The Coulomb term of the Coulomb-gauge Hamiltonian: inferring the charge and radius of a model Pb nucleus

1. Premises and conventions

We use SI units, with elementary charge e > 0 and K = e²/(4πε₀) = 1.440 MeV fm. The particles are spinless and nonrelativistic, with masses m_a, charges q_a, positions r_a and velocities v_a. Each carries a rigid, non-rotating, spherically symmetric charge distribution of finite extent, whose shape f_a integrates to 1. The charge and current densities are

ρ(x) = Σ_a q_a f_a(x − r_a),   J(x) = Σ_a q_a v_a f_a(x − r_a).

The fields are E = −∇φ − ∂A/∂t and B = ∇×A, with φ = cA⁰. We impose the Coulomb gauge ∇·A = 0, so A equals its transverse part A_T. The electric field then splits into the curl-free part E_L = −∇φ and the divergence-free part E_T = −∂A_T/∂t. We require potentials to fall at least as 1/|x| and fields at least as 1/|x|², which removes the surface terms below.

2. From Gauss's law to the Hamiltonian

The Lagrangian is

L = Σ_a m_a v_a²/2 + (ε₀/2) ∫ (E² − c²B²) d³x + ∫ (J·A_T − ρφ) d³x.   (1)

It contains no ∂φ/∂t, so varying φ gives a constraint, Gauss's law ε₀∇·E = ρ. Since ∇·E_T = 0, this reads −ε₀∇²φ = ρ. The solution that vanishes at infinity is

φ(x,t) = ∫ ρ(y,t)/(4πε₀|x − y|) d³y.   (2)

Both sides carry the same time t, which is what "instantaneous" means here.

Integration by parts gives ∫ E_L·E_T d³x = ∫ φ ∇·E_T d³x = 0, so the electric energy is the sum of a longitudinal and a transverse part. A second integration by parts, with (2), turns the longitudinal part into

V_C = (ε₀/2) ∫ E_L² d³x = (1/2) ∫ ρφ d³x = (1/2) ∫∫ ρ(x)ρ(y)/(4πε₀|x − y|) d³x d³y.   (3)

In (1) the longitudinal field contributes +V_C and the term −ρφ contributes −2V_C. Writing A_a = ∫ f_a(x − r_a) A_T(x) d³x for the vector potential averaged over particle a, we obtain

L = Σ_a (m_a v_a²/2 + q_a v_a·A_a) − V_C + (ε₀/2) ∫ (E_T² − c²B²) d³x.

The canonical momenta are p_a = m_a v_a + q_a A_a and Π = ε₀ ∂A_T/∂t = −ε₀E_T. The Legendre transform H = Σ_a p_a·v_a + ∫ Π·(∂A_T/∂t) d³x − L gives

H = Σ_a (p_a − q_a A_a)²/(2m_a) + V_C + (ε₀/2) ∫ (E_T² + c²B²) d³x.   (4)

For a point particle, A_a = A_T(r_a). To quantise, we give each pair r_a, p_a its canonical commutator, let particle variables commute with field variables, and set

[A_T,i(x), Π_j(y)] = iħ ∫ (δ_ij − k_i k_j/k²) exp(ik·(x − y)) d³k/(2π)³.

V_C is a function of the particle positions, so it commutes with A_T and Π. It therefore neither creates nor annihilates photons.

3. The uniformly charged sphere

We model the Pb nucleus as a sphere of radius R with uniform density 3Ze/(4πR³), and treat both Z and R as unknown. At distance r from the centre, Gauss's law gives the radial field Zer/(4πε₀R³) inside and Ze/(4πε₀r²) outside. Integrating inward from infinity,

φ(r) = Ze(3R² − r²)/(8πε₀R³) for r ≤ R,
φ(r) = Ze/(4πε₀r) for r ≥ R.

The sphere's own term in (3) is its self-energy,

U = (1/2) ∫ ρφ d³x = (3/5) Z²K/R.   (5)

The field form of (3) gives the same sum, with Z²K/(10R) from the interior and Z²K/(2R) from the exterior.

Now add a probe of charge −e. Its self-energy does not depend on position, and we subtract this constant before shrinking the probe to a point. The two cross terms of (3) are equal and cancel the factor 1/2, leaving V_C = U − D(r), where D(r) = eφ(r) is the depth of the probe's potential well. At the centre and at a distance ℓ > R,

D₀ = (3/2) ZK/R,   D_ℓ = ZK/ℓ.   (6)

4. The data

The following values stand for the output of a calculation of the terms of V_C. They were made for this exercise and are rounded as data are.

Self-energy of the sphere: U = 821 MeV
Well depth at the centre: D₀ = 24.91 MeV
Well depth at ℓ = 20 fm: D_ℓ = 5.897 MeV

We take K and ℓ as free of error. The logarithms of the three energies have independent Gaussian errors of zero mean and standard deviation s = 0.3 %. To first order, s is the relative error of each energy. The task is to find Z and R with their errors, and to test the uniform shape.

5. Inversion

Define the dimensionless data

g₁ = ln[(5/3)Uℓ/K],   g₂ = ln[(2/3)D₀ℓ/K],   g₃ = ln[D_ℓ ℓ/K],

and the parameters z = ln Z and u = ln(R/ℓ). Assuming ℓ > R, equations (5) and (6) become linear:

g₁ = 2z − u,   g₂ = z − u,   g₃ = z.

For Gaussian errors, the likelihood is largest at the minimum of

χ² = [(g₁ − 2z + u)² + (g₂ − z + u)² + (g₃ − z)²]/s².

Setting both derivatives to zero gives

6z − 3u = 2g₁ + g₂ + g₃,   3z − 2u = g₁ + g₂,   (7)

with the solution

ẑ = (g₁ − g₂ + 2g₃)/3,   û = g₃ − g₂.   (8)

In terms of the energies,

Z³ = [5U/(2D₀)] (D_ℓ ℓ/K)²,   R = 3ℓD_ℓ/(2D₀).   (9)

The data give Z = 82.07 and R = 7.102 fm, which satisfies the premise ℓ > R.

6. How the errors carry through

Because (8) is linear, errors δg₁, δg₂, δg₃ in the data produce

δẑ = (δg₁ − δg₂ + 2δg₃)/3,   δû = δg₃ − δg₂.

Squaring or multiplying these and averaging over the independent errors gives

var(ẑ) = (1 + 1 + 4)s²/9 = 2s²/3,
var(û) = 2s²,
cov(ẑ, û) = (1 + 2)s²/3 = s².

To first order δZ/Z = δẑ and δR/R = δû, so the relative errors are s√(2/3) for Z and s√2 for R:

Z = 82.07 ± 0.20,   R = (7.102 ± 0.030) fm.

The correlation coefficient of ẑ and û is √3/2 = 0.866, so an overestimate of the charge tends to come with an overestimate of the radius.

A common calibration error acts differently. If all three energies are multiplied by a factor λ, (9) shows that Z is multiplied by λ^(2/3) and R is unchanged.

7. Testing the shape

Three data and two parameters leave one constraint. For the uniform sphere, (5) and (6) require UK/(D₀D_ℓ ℓ) = 2/5, whatever Z and R are. The mismatch

Δ = g₁ − g₂ − g₃ = ln[5UK/(2D₀D_ℓ ℓ)]

thus has mean zero and standard deviation s√3. The three residuals of the fit are Δ/3, −Δ/3 and −Δ/3, so χ²_min = Δ²/(3s²). Our data give Δ = 0.0060 and χ²_min = 1.33. The mismatch is within two standard deviations of zero.

For comparison, a thin shell of the same charge and radius has the constant interior potential Ze/(4πε₀R). Equation (3) then gives U = Z²K/(2R), while D₀ = ZK/R and D_ℓ is unchanged. The required ratio becomes 1/2, so the mismatch becomes Δ + ln(4/5). This gives χ²_min = 1700, a mismatch of more than ten standard deviations, and the data reject the shell.

8. Imposing an integer charge

At fixed z, the second equation of (7) gives the best u:

u = (3z − g₁ − g₂)/2.   (10)

Substituting it into χ² yields

χ²(z) = χ²_min + 3(z − ẑ)²/(2s²).

A narrow minimum at Z = 82.07 dominates the plot of this χ² against Z, drawn with R refitted at each charge and s held at 0.3 %. The curve crosses χ²_min + 1 at about 0.20 on either side of the minimum, which is the error of Z found above. This is well below the unit spacing of the marked integer charges, so only one of them lies near the bottom.

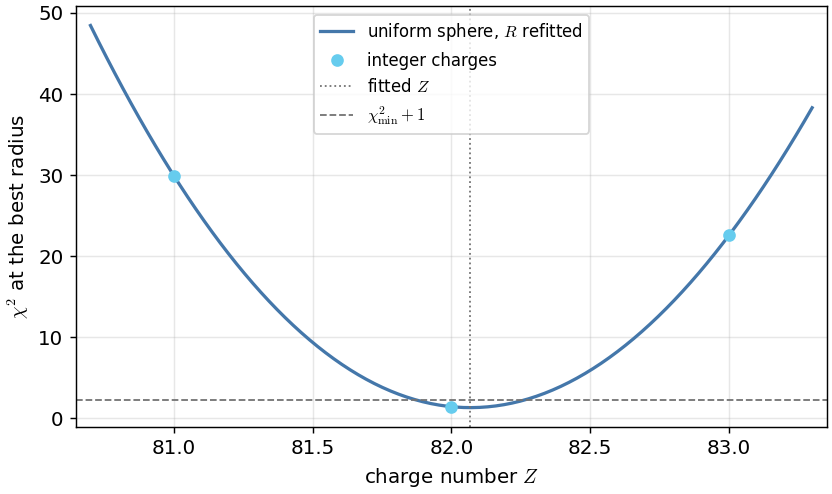

For the three integers nearest the fitted charge:

Z = 81: χ² = 29.9
Z = 82: χ² = 1.4
Z = 83: χ² = 22.6

The data select Z = 82, the atomic number of Pb. With Z fixed, (10) gives δu = −(δg₁ + δg₂)/2, so the relative error of R falls to s/√2, half its value in the two-parameter fit. The radius of the model sphere is then

R = K √[9Z³/(10UD₀)] = (7.093 ± 0.015) fm.